Dear colleague,

The leakage through uniformly spread traps falls with oxide thickness t as exp(−kt), not as exp(−2kt). Below is a derivation that gets this wrong, followed by its repair.

Premises and conventions. Let x be the distance from the injecting electrode, q > 0 the elementary charge, J the magnitude of the current density and Nt the number of traps per volume. The wave amplitude decays as exp(−kx), with the same k throughout the film. An empty trap captures an electron at the rate c = R0 exp(−2kx); a filled one emits it into the far electrode at the rate e = R0 exp(−2k(t − x)). Each trap holds at most one electron and acts independently. The bias keeps the injecting electrode's states at the trap energy full and the far electrode's states empty, so both reverse steps are blocked.

THE WRONG ATTEMPT (its result is false)

(W1) The electron must cross both parts of the oxide, so the two tunnelling factors multiply:
rate per trap = R0 exp(−2kx) exp(−2k(t − x)) = R0 exp(−2kt).

(W2) This does not depend on x, so integration over the film gives
J_wrong = q Nt R0 t exp(−2kt).

That is the thickness exponent of direct tunnelling.

THE SYMPTOM

Take a trap at x = t/2. Its mean wait for capture is exp(kt)/R0, and its mean wait for emission is the same. One electron therefore passes every 2 exp(kt)/R0 on average. Line W1 claims exp(2kt)/R0 instead. The two times disagree, although both are meant to describe the same cycle.

THE FAULTY LINE

It is W1. A product of the two factors would describe both crossings succeeding in a single attempt. Here the trap holds the electron after the first crossing, and the second step starts from there. The waiting times add; the tunnelling factors do not multiply.

THE MENDED DERIVATION

Let f be the mean occupancy of a trap. In the steady state capture balances emission:
c(1 − f) = e f, so f = c/(c + e).

The rate per trap is then
e f = ce/(c + e) = R0 / [exp(2kx) + exp(2k(t − x))].

Taking exp(kt) out of the bracket leaves
e f = R0 exp(−kt) / [2 cosh(2kx − kt)].

Now sum over the traps and substitute u = 2kx − kt, so that dx = du/(2k) and u runs from −kt to kt:
J = q Nt ∫₀ᵗ e f dx = [q Nt R0 exp(−kt)/(4k)] ∫ du/cosh u.

The integrand is even, so the integral is 2 gd(kt), where the Gudermannian function is
gd(u) = ∫₀ᵘ dv/cosh v = 2 arctan(tanh(u/2)).

Hence
J = q Nt R0 exp(−kt) gd(kt)/(2k).

Because gd(u) = π/2 − 2 arctan(exp(−u)) for u > 0, the limit kt ≫ 1 is
J → π q Nt R0 exp(−kt)/(4k).

The cosh also shows where the current flows. The rate per trap peaks at mid-film and is at least half its peak within a central strip of width arcosh(2)/k, provided the strip fits inside the film. Since gd(arcosh 2) = π/3, this strip carries the fraction (π/3)/gd(kt) of the current, which tends to 2/3 for thick films.

THE SIZE OF THE ERROR

For your 4 nm HfO₂ film with mid-gap vacancies I use a model oxide, so the numbers below belong to the model and not to HfO₂. I assume a gap of 6 eV, a tunnelling mass of 0.2 free-electron masses, Nt = 10¹⁹ cm⁻³ and R0 = 10¹³ s⁻¹. The barrier is taken as flat, with one parabolic band.

The trap depth below the conduction-band edge is half the gap, E = 3 eV. With tunnelling mass m, k = √(2mE)/ħ = 3.97 nm⁻¹ and kt = 15.9.

Mean cycle time of a mid-film trap: 1.57 × 10⁻⁶ s; line W1 claims 6.13 s.
Width of the central strip: 0.332 nm.
Correct current density: J = 0.0405 A/cm².
Wrong current density: J_wrong = 1.05 × 10⁻⁷ A/cm².

The slip makes the current too small by the factor
J/J_wrong = exp(kt) gd(kt)/(2kt) = 3.87 × 10⁵.
Neither Nt nor R0 enters this factor.

The slip would also spoil your reading of a thickness series taken at fixed k, Nt and R0. The correct slope is
d(ln J)/dt = −k + k/[cosh(kt) gd(kt)],
which tends to −k for thick films. The wrong formula gives 1/t − 2k, which tends to −2k. From the same measured thick-film slope, the slip would therefore extract half the true k and, since E is proportional to k² at fixed mass, a quarter of the true trap depth.

The wrong curve falls nearly twice as steeply as the correct one, so the gap between them widens as the film thickens. Plotted on a logarithmic scale are J and J_wrong against t for the model oxide, with k = 3.97 nm⁻¹, Nt = 10¹⁹ cm⁻³ and R0 = 10¹³ s⁻¹ held fixed.

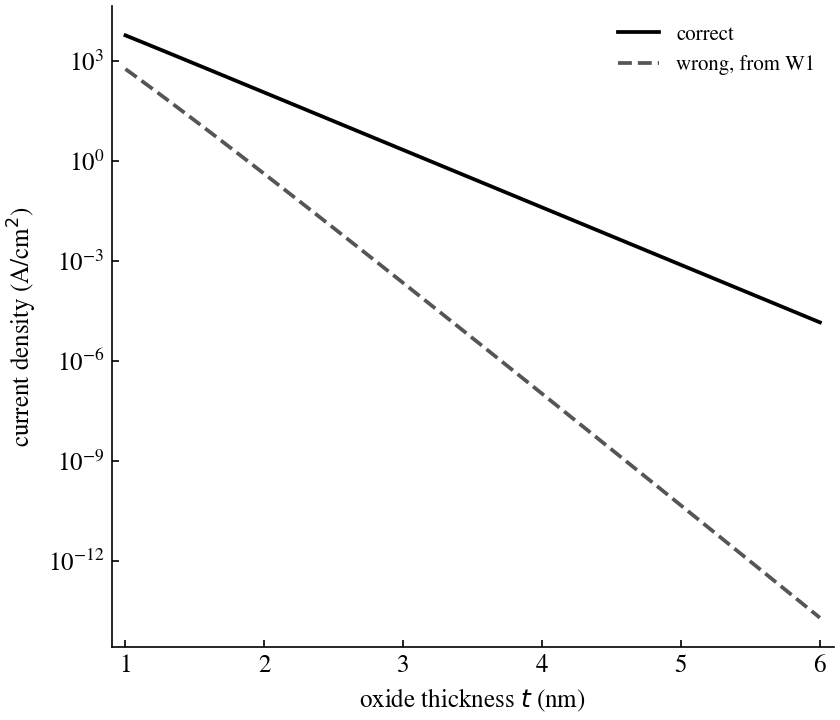

